The next run needs the ratio $K/\Delta$ for a model of two electrons on two equivalent sites, and panel (a) withholds it. Here $\Delta$ is the non-interacting gap and $K$ the matrix element that lifts both electrons across it. The interaction is scaled by $\lambda$ at fixed density, and the area under $W_c(\lambda)$ is the correlation energy $E_c$. The random-phase approximation (RPA) lets the electrons respond independently to their shared electrostatic field.

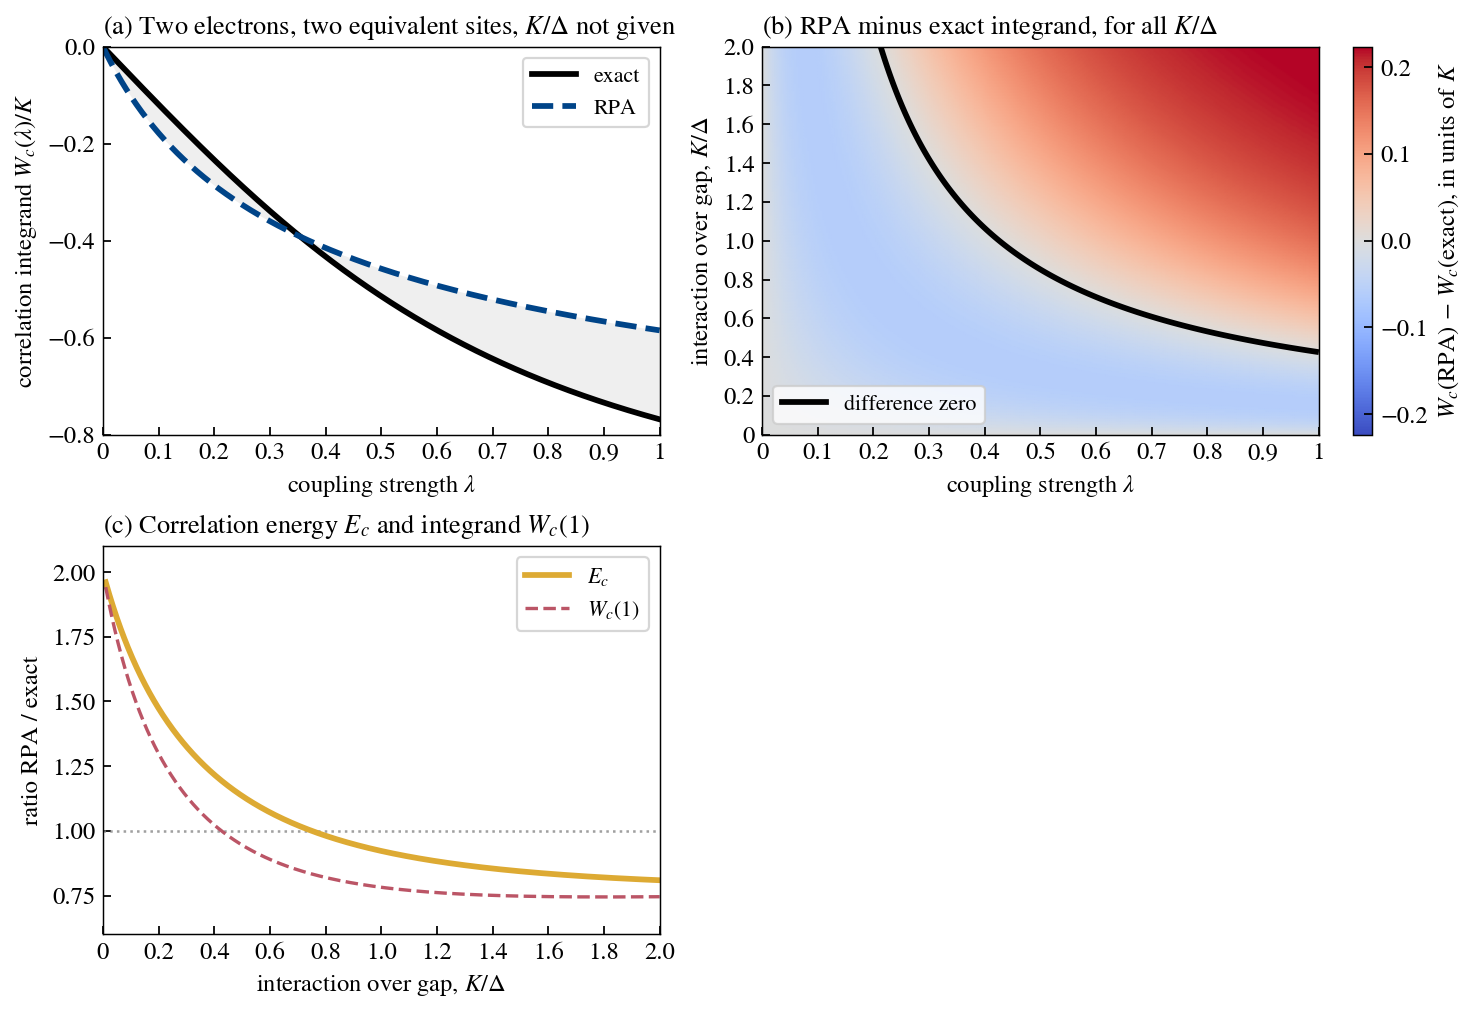

**Extract the ratio.** In units of $K$, both integrands depend only on the product $\lambda K/\Delta$, so they always cross at the same product. The right-hand end of the black line in (b), at $\lambda=1$, gives it: about 0.43. Divide this by the crossing position in (a). As a check, the initial slope of the black curve in (a) should be $-K/\Delta$.

**Test it.** Keep $\Delta$ fixed and multiply $K$ by 0.75 over the extracted ratio. At $K/\Delta=0.75$ the yellow curve in (c) meets 1, so the two grey areas should cancel, with the crossing at $\lambda\approx0.43/0.75\approx0.57$. A crossing elsewhere means the extracted ratio needs correcting.

**Save the whole integrand.** At this setting RPA gives the right $E_c$ from a wrong $W_c(\lambda)$; the total energy alone would hide both errors.